Dear colleague,

A weak linear coupling splits the glancing contact of two electronic surfaces at a trigonal geometry into four conical intersections. I derive for you here where the four cones lie, what shape they have and what they do to the circulation of the non-adiabatic coupling. I then put numbers to a model of the Na₃ B-state region.

## Premises

**1. The nuclei.** Three identical nuclei of mass $M$ lie in a plane, which I treat as the complex plane. The reference geometry is an equilateral triangle of side $a$. Translation, overall rotation and the breathing motion are held fixed. I combine the two remaining coordinates into $z=x+iy=\rho e^{i\phi}$ and place nucleus $j=0,1,2$ at

$$Z_j=\frac{a\,\omega^{j}+\bar z\,\omega^{-j}}{\sqrt3},\qquad \omega=e^{2\pi i/3},\tag{1}$$

where the bar denotes complex conjugation. The three squared displacements add up to $\rho^2$, so the mass belonging to $x$ and $y$ is $M$. Subtracting two positions gives the length of the side opposite nucleus $j$,

$$d_j=\left|a-z\,\omega^{-j}\right|.\tag{2}$$

By Eq. (1), turning the figure through $2\pi/3$ and relabelling the nuclei sends $z$ to $\omega z$. Reflecting it in the real axis and relabelling sends $z$ to $\bar z$.

**2. The electrons.** The electronic Hamiltonian is real and contains no spin terms. I keep two real orthonormal states $|1\rangle$ and $|2\rangle$, take them to be independent of $x$ and $y$ (a diabatic basis), and leave out all other states. The pair spans a two-dimensional, E-type representation of the trigonal group. I choose it so that the rotation and the reflection act through

$$D=\begin{pmatrix}\cos\frac{2\pi}{3}&\sin\frac{2\pi}{3}\\[2pt]-\sin\frac{2\pi}{3}&\cos\frac{2\pi}{3}\end{pmatrix},\qquad S=\begin{pmatrix}1&0\\0&-1\end{pmatrix}.$$

**3. The expansion.** The matrix $H$ of the electronic Hamiltonian, nuclear repulsion included, is a polynomial of second degree in $x$ and $y$. Energies are counted from the degenerate level at $z=0$.

**4. Orientation.** Loops in the $(x,y)$ plane are run counterclockwise and do not pass through a degeneracy.

These premises, with the conditions on the three constants stated after Eq. (5), set the range of validity of everything below.

## The coupling allowed by symmetry

A real symmetric $2\times2$ matrix is fixed by one real function $V$ and one complex function $h$:

$$H=V\begin{pmatrix}1&0\\0&1\end{pmatrix}+\begin{pmatrix}\operatorname{Re}h&\operatorname{Im}h\\ \operatorname{Im}h&-\operatorname{Re}h\end{pmatrix},\qquad h=|h|\,e^{i\theta}.\tag{3}$$

Symmetry requires $H(\omega z)=DH(z)D^{\mathsf T}$ and $H(\bar z)=SH(z)S$. Taking traces shows that $V$ is unchanged by both operations.

The traceless part of Eq. (3) is $|h|$ times the matrix of a reflection in the line at angle $\theta/2$. Conjugating it with a rotation through an angle $\beta$ turns that line by $\beta$, so it multiplies $h$ by $e^{2i\beta}$. For $D$ we have $\beta=-2\pi/3$, and the factor is $e^{-4\pi i/3}=\omega$. Conjugating with $S$ reverses the off-diagonal elements. The two requirements therefore read

$$h(\omega z)=\omega\,h(z),\qquad h(\bar z)=\overline{h(z)}.\tag{4}$$

Under the rotation a monomial $z^m\bar z^{\,n}$ acquires the factor $\omega^{m-n}$. It can appear in $h$ if $m-n\equiv1$ modulo 3, and in $V$ if $m-n\equiv0$ modulo 3. Of the six monomials $1,\ z,\ \bar z,\ z^2,\ z\bar z,\ \bar z^2$ admitted by premise 3, this selects $z$ and $\bar z^2$ for $h$, and $1$ and $z\bar z$ for $V$. The second condition in Eq. (4) makes the coefficients in $h$ real, and the choice of energy zero removes the constant in $V$. Hence

$$h=kz+q\bar z^2=k\rho e^{i\phi}+q\rho^2e^{-2i\phi},\qquad V=\tfrac12K\rho^2.\tag{5}$$

Here $k$ is the linear coupling constant, $q$ the quadratic one and $K$ the force constant. I take $k\ge0$ and $q>0$. The other sign combinations follow from these by the replacements $z\to-z$ and $h\to-h$, of which the first turns the whole pattern through $\pi$ and the second leaves the eigenvalues unchanged. I also require $K>2q$. Since $|h|\le k\rho+q\rho^2$, this makes the lower eigenvalue of $H$ rise without bound at large $\rho$, so that the nuclei are confined.

## Where the surfaces touch

The traceless part of Eq. (3) has determinant $-|h|^2$, so the adiabatic surfaces are

$$E_\pm=\tfrac12K\rho^2\pm|h|,\tag{6}$$

and the gap between them is $2|h|$. Multiplying $h$ by its conjugate gives

$$|h|^2=k^2\rho^2+q^2\rho^4+2kq\rho^3\cos3\phi=\rho^2\left[(k-q\rho)^2+2kq\rho\,(1+\cos3\phi)\right].\tag{7}$$

For $k=0$ the gap is $2q\rho^2$. It vanishes at the origin together with its gradient, so the two surfaces touch there with a common tangent plane. This is the glancing point.

For $k>0$, look at the last form of Eq. (7). The prefactor vanishes at the origin. At $\rho>0$ the bracket is a sum of two non-negative terms, so it vanishes if and only if both terms do. The complete list of degeneracies is thus the origin and the three points

$$\rho=\rho_0=\frac kq,\qquad \cos3\phi=-1,\qquad\text{that is,}\quad \phi=\phi_n=\frac\pi3,\ \pi,\ \frac{5\pi}3.\tag{8}$$

The three outer points are images of one another under the rotation. At the one with $z=-\rho_0$, Eq. (2) gives

$$d_0=a+\rho_0,\qquad d_1=d_2=\sqrt{a^2-a\rho_0+\rho_0^2}.\tag{9}$$

The outer degeneracies therefore occur at isosceles triangles. Their distance from the origin is set by the ratio of the two couplings, whose contributions to $h$ cancel there.

Equation (7) also tells you how far the surfaces separate between the degeneracies. On a circle of radius $\rho$ the gap lies between

$$G_{\min}=2\rho\,|k-q\rho|\qquad\text{and}\qquad G_{\max}=2\rho\,(k+q\rho),\tag{10}$$

which it reaches at $\cos3\phi=-1$ and $\cos3\phi=+1$ respectively. Along the straight segment from the origin to an outer point the gap is $2\rho(k-q\rho)$. Its derivative vanishes at $\rho_0/2$, where it takes its largest value,

$$G_*=\frac{k^2}{2q}.\tag{11}$$

Any path from the origin to an outer point crosses the circle $\rho=\rho_0/2$, on which the gap is at least $G_*$. So $G_*$ is the height of the lowest pass in the gap between the central and an outer degeneracy. As $k$ goes to zero, the pattern shrinks in proportion to $k$ and this pass falls in proportion to $k^2$.

## The shape of the four cones

I call a degeneracy conical if the half-gap $|h|$ grows linearly in every direction from it. In orthonormal principal axes $u$ and $v$ centred on the degeneracy, this means $|h|\simeq(g_u^2u^2+g_v^2v^2)^{1/2}$ with both slopes $g_u$ and $g_v$ positive. I define the asymmetry of the cone as

$$\Delta=\frac{g_u^2-g_v^2}{g_u^2+g_v^2}.$$

At the origin the linear part of $h$ is $kz$, so $|h|\simeq k\rho$. The central cone is circular, with slope $k$ and $\Delta=0$.

Near an outer point let $u$ be the outward radial displacement and $v$ the tangential one:

$$z=e^{i\phi_n}(\rho_0+u+iv).$$

Because $e^{3i\phi_n}=-1$, we have $e^{-2i\phi_n}=-e^{i\phi_n}$, and Eq. (5) becomes

$$h=e^{i\phi_n}\left[k(\rho_0+u+iv)-q(\rho_0+u-iv)^2\right].$$

Expand the square and use $q\rho_0=k$. The constant terms $k\rho_0$ and $-q\rho_0^2$ cancel. The linear terms are $k(u+iv)-2k(u-iv)=-ku+3ikv$. What remains is

$$h=e^{i\phi_n}\left[-ku+3ikv-q(u-iv)^2\right].\tag{12}$$

To first order in the displacement, $|h|=k\sqrt{u^2+9v^2}$. Each outer degeneracy is therefore a cone, with

$$g_u=k\ \ \text{(radial)},\qquad g_v=3k\ \ \text{(tangential)},\qquad \Delta=\frac{1-9}{1+9}=-\frac45.\tag{13}$$

Close to the apex, the contours of constant gap are ellipses three times as long radially as tangentially. Both $k$ and $q$ have dropped out of $\Delta$. Its sign reflects the choice of the radial axis as the first one, while $|\Delta|=4/5$ is independent of that choice.

The mean energy $V$ tilts the cones. Call a cone peaked if its upper sheet rises in every direction from the apex, and sloped if there is a direction in which it falls. At the origin $V$ has zero gradient, so the central cone is peaked. At an outer point $V$ has the radial gradient $K\rho_0$, and to first order

$$E_\pm=E_0+s\,k\,u\pm k\sqrt{u^2+9v^2},\qquad E_0=\frac{Kk^2}{2q^2},\qquad s=\frac Kq.\tag{14}$$

On moving inward from the apex, with $v=0$ and $u<0$, the upper sheet changes by $-(s-1)k|u|$ and the lower by $-(s+1)k|u|$. The confinement condition $K>2q$ gives $s>2$, so both sheets fall. All three outer cones are sloped, and their apexes lie at the energy $E_0$ above the central one.

The minima of the lower sheet lie on the other three rays. At fixed $\rho$, $E_-$ is lowest where $|h|$ is largest, that is, at $\cos3\phi=+1$. There $E_-=(\tfrac12K-q)\rho^2-k\rho$, and setting the derivative to zero gives

$$\rho_m=\frac{k}{K-2q},\qquad E_m=-\frac{k^2}{2(K-2q)}.\tag{15}$$

## The non-adiabatic coupling and the winding number

Wherever $h\ne0$, the eigenvectors of Eq. (3) belonging to $E_+$ and $E_-$ can be taken as

$$|+\rangle=\cos\tfrac\theta2\,|1\rangle+\sin\tfrac\theta2\,|2\rangle,\qquad |-\rangle=-\sin\tfrac\theta2\,|1\rangle+\cos\tfrac\theta2\,|2\rangle,\tag{16}$$

as you can confirm by multiplying out and using the subtraction formulas for sine and cosine. By premise 2 the basis does not depend on the coordinates, so the gradient acts on $\theta$ alone. This gives $\nabla|+\rangle=\mathbf F\,|-\rangle$ and $\nabla|-\rangle=-\mathbf F\,|+\rangle$, with

$$\mathbf F=\langle-|\nabla|+\rangle=\tfrac12\nabla\theta=\tfrac12\operatorname{Im}\frac{\nabla h}{h}.\tag{17}$$

For a total wave function $\Psi=\chi_+|+\rangle+\chi_-|-\rangle$ with nuclear factors $\chi_\pm$, it follows that

$$\nabla\Psi=(\nabla\chi_+-\mathbf F\chi_-)\,|+\rangle+(\nabla\chi_-+\mathbf F\chi_+)\,|-\rangle.$$

The nuclear kinetic energy thus couples the two sheets through $\mathbf F$, which is the non-adiabatic, or derivative, coupling.

Now follow $\theta$ continuously around a closed loop. Since $h$ returns to its starting value, $\theta$ changes by $2\pi w$, where the integer $w$ is the winding number of $h$ on that loop. By Eq. (17) the circulation of the coupling is

$$\Gamma=\oint\mathbf F\cdot d\mathbf l=\pi w.\tag{18}$$

The sign of $\Gamma$ is fixed by premise 4 and Eq. (16). Reversing the sense of the loops, or the sign of one eigenvector, would reverse all circulations together.

One observation supplies all the winding numbers we need. Suppose that on a loop $h=h_0(1+\eta)$, with $h_0\neq0$ and $|\eta|<1$ throughout. Then $1+\eta$ stays in the right half of the complex plane, and its argument returns to its starting value. Arguments add under multiplication, so $h$ and $h_0$ have the same winding number.

**The central cone.** Put $r=\rho/\rho_0$ and take a circle about the origin with $r<1$. Equation (5) can be written

$$h=k\rho e^{i\phi}\left(1+re^{-3i\phi}\right).$$

Here $|\eta|=r<1$, and $h_0=k\rho e^{i\phi}$ winds once in the positive sense. Hence $w=+1$.

**An outer cone.** Take the ellipse $u=\epsilon\cos t$, $v=\tfrac13\epsilon\sin t$, with $0<\epsilon<\rho_0$ and $t$ running from $0$ to $2\pi$. It is counterclockwise because the $(u,v)$ axes are a rotated copy of the $(x,y)$ axes. The linear part of the bracket in Eq. (12) is

$$-k\epsilon\cos t+ik\epsilon\sin t=-k\epsilon\,e^{-it}.$$

The quadratic part has modulus at most $q\epsilon^2$, so $|\eta|\le\epsilon/\rho_0<1$. The constant factor $-e^{i\phi_n}$ adds no winding, and $e^{-it}$ winds once in the negative sense. Hence $w=-1$ for each of the three.

**A circle around all four.** For $r>1$ write instead

$$h=q\rho^2e^{-2i\phi}\left(1+r^{-1}e^{3i\phi}\right).$$

Now $|\eta|=1/r<1$ and $h_0=q\rho^2e^{-2i\phi}$, so $w=-2$. This $h_0$ is the whole coupling when $k=0$, so the glancing point itself has winding number $-2$.

The three results are tied together by Stokes' theorem. Away from the degeneracies $\mathbf F$ is locally a gradient, so its curl vanishes. Apply the theorem to the region inside a simple loop, with a small neighbourhood of each enclosed degeneracy cut out. The circulation on the loop then equals $\pi$ times the sum of the enclosed winding numbers. For the large circle that sum is $1+3(-1)=-2$, in agreement with the direct result. The linear coupling redistributes the winding number of the glancing point among four cones and leaves its total unchanged.

For circles about the origin we have obtained

$$\Gamma(\rho)=\begin{cases}+\pi,&0<\rho<k/q,\\-2\pi,&\rho>k/q.\end{cases}\tag{19}$$

Letting $k\to0$ at fixed $\rho$ therefore gives $-2\pi$, whereas letting $\rho\to0$ at fixed $k>0$ gives $+\pi$.

Equation (16) contains $\theta/2$, so a real eigenvector carried continuously around a loop is multiplied by $(-1)^w$. It changes sign on a circle inside $\rho_0$, and also on a loop around any single outer cone: the geometric phase is $\pi$. On a circle outside $\rho_0$ it returns unchanged, and the geometric phase is zero modulo $2\pi$. Because $\Psi$ is single-valued in the fixed basis, the nuclear factors $\chi_\pm$ acquire the same factor $(-1)^w$. If you find no sign change on a loop, you can thus conclude that it encloses an even number of cones, and here that number can be four.

## How the jump comes about

To see where on the circle the circulation changes, consider the angular coupling $A=\langle-|\partial_\phi|+\rangle$, whose integral over $\phi$ is $\Gamma$. From Eqs. (5) and (17),

$$A=\frac12\operatorname{Re}\frac{1-2re^{-3i\phi}}{1+re^{-3i\phi}}=\frac{1-2r^2-r\cos3\phi}{2\,(1+r^2+2r\cos3\phi)}.$$

The numerator equals $\tfrac32(1-r^2)-\tfrac12(1+r^2+2r\cos3\phi)$, so

$$A=-\frac14+\frac34\,\frac{1-r^2}{1+r^2+2r\cos3\phi}.\tag{20}$$

For $b>|c|$ the integral of $1/(b+c\cos3\phi)$ over a full turn is $2\pi/\sqrt{b^2-c^2}$. With $b=1+r^2$ and $c=2r$ the square root is $|1-r^2|$, and

$$\Gamma=-\frac\pi2+\frac{3\pi}2\operatorname{sgn}(1-r),\tag{21}$$

which reproduces Eq. (19).

The second term of Eq. (20) has three equal peaks, one on each ray $\phi=\phi_n$. On these rays

$$A(\phi_n)=\frac{1+2r}{2(1-r)},\tag{22}$$

which diverges and changes sign at $r=1$. Put $r=1+\delta$ and $\phi=\phi_n+\xi$. To leading order in $\delta$ and $\xi$, the numerator $1-r^2$ is $-2\delta$ and the denominator is $\delta^2+9\xi^2$, so

$$A+\frac14\simeq-\frac32\,\frac{\delta}{\delta^2+9\xi^2}.$$

This is a Lorentzian in $\xi$ with half-width $|\delta|/3$ and area $-\tfrac\pi2\operatorname{sgn}\delta$. As the circle grows through $\rho_0$, each peak narrows, reverses its sign and broadens again. Its area changes from $+\pi/2$ to $-\pi/2$, while the constant term keeps contributing $-\pi/2$ to the full turn. Each outer cone thus supplies $-\pi$ of the total jump of $-3\pi$.

## Numbers for a model of the Na₃ B-state region

I represent the region by one E-type pair obeying the premises above, with three nuclei of mass $M$ = 22.99 amu. The other four parameters are assumed round values, so the results belong to this model and are not data on Na₃:

- side of the reference triangle, $a$ = 3.5 Å;
- vibrational quantum without coupling, $\hbar\Omega$ = 15 meV;
- linear coupling, $k$ = 10 meV/Å;
- quadratic coupling, $q$ = 200 meV/Å².

The force constant is $K=M\Omega^2$ = 1237 meV/Å², which satisfies $K>2q$. As a yardstick for distances I use the ground state of the uncoupled oscillator. Its density is proportional to $e^{-\rho^2/\ell^2}$, with root-mean-square radius $\ell=\sqrt{\hbar/M\Omega}$ = 0.110 Å. The linear coupling is weak in the sense that $k\ell/\hbar\Omega$ = 0.0734 is less than a tenth.

The outer cones lie at $\rho_0$ = 0.0500 Å. By Eq. (9), each corresponds to a triangle with one side of 3.550 Å and two of 3.475 Å. Their slopes are 10 meV/Å radially and 30 meV/Å tangentially, so $|\Delta|$ = 0.80. Their tilt is $s$ = 6.19, and their apexes lie $E_0$ = 1.55 meV above the central one. The pass in the gap between the central and an outer cone is $G_*$ = 0.250 meV. The three minima of the lower sheet are at $\rho_m$ = 0.0119 Å, inside the ring of outer cones, and lie 0.0597 meV below the central apex.

The table follows four circles about the origin. The gaps come from Eq. (10) and the angular coupling on the rays $\phi_n$ from Eq. (22). The last column is a numerical integration of Eq. (20).

| $r$ | $\rho$ (Å) | $G_{\min}$ (meV) | $G_{\max}$ (meV) | $A(\phi_n)$ | $\Gamma/\pi$ |
|---|---|---|---|---|---|
| 0.5 | 0.0250 | 0.250 | 0.750 | 2 | 1.000 |
| 0.9 | 0.0450 | 0.0900 | 1.71 | 14 | 1.000 |
| 1.1 | 0.0550 | 0.110 | 2.31 | −16 | -2.000 |
| 2.0 | 0.100 | 2 | 6 | −2.50 | -2.000 |

Between the second and third rows the radius grows by 0.010 Å, and the circulation jumps from $\pi$ to $-2\pi$.

The angular coupling $A$ of Eq. (20) is plotted below for the four circles of the table, over a narrow range of the angle $\xi=\phi-\phi_n$ from the ray of any one outer cone. Just inside the ring of cones, at $r$ = 0.9, it has a sharp positive peak, which has become a sharp negative one just outside, at $r$ = 1.1; this reversal on all three rays produces the jump. Farther from the ring, at $r$ = 0.5 and 2.0, the peaks have the same respective signs but are much weaker and broader.

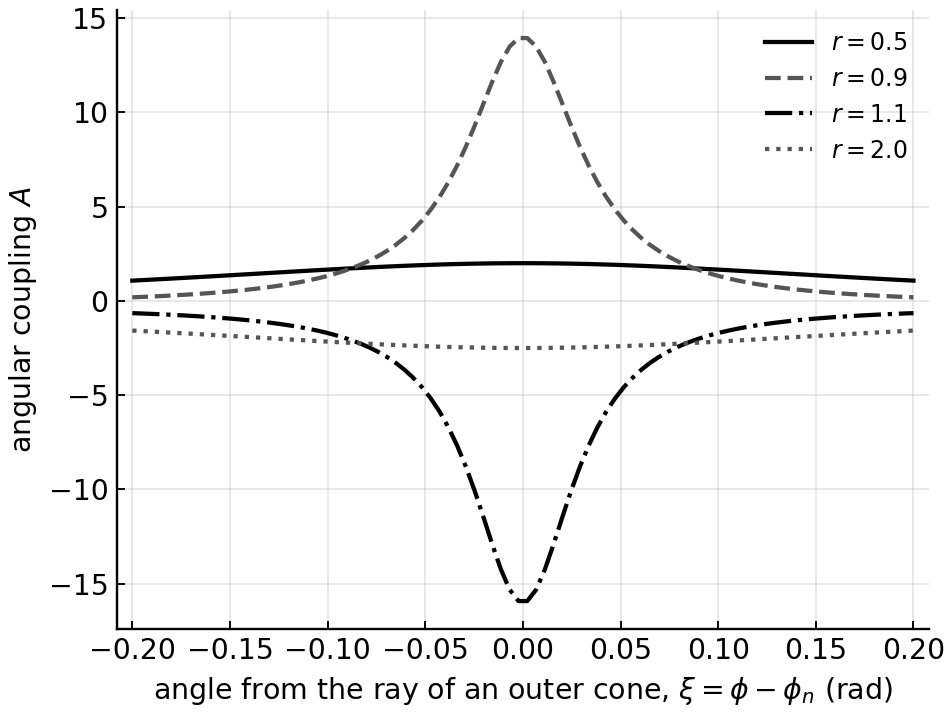

Integrating the oscillator density over the disc $\rho<\rho_0$ gives the fraction $1-e^{-\rho_0^2/\ell^2}$ = 0.186, so the larger part of that density lies outside the ring of outer cones. In this model a circle at the zero-point radius $\ell$, which is 2.20 times $\rho_0$, encloses all four cones. It has the circulation $-2\pi$ of the unsplit glancing point, and the electronic states return along it without a change of sign.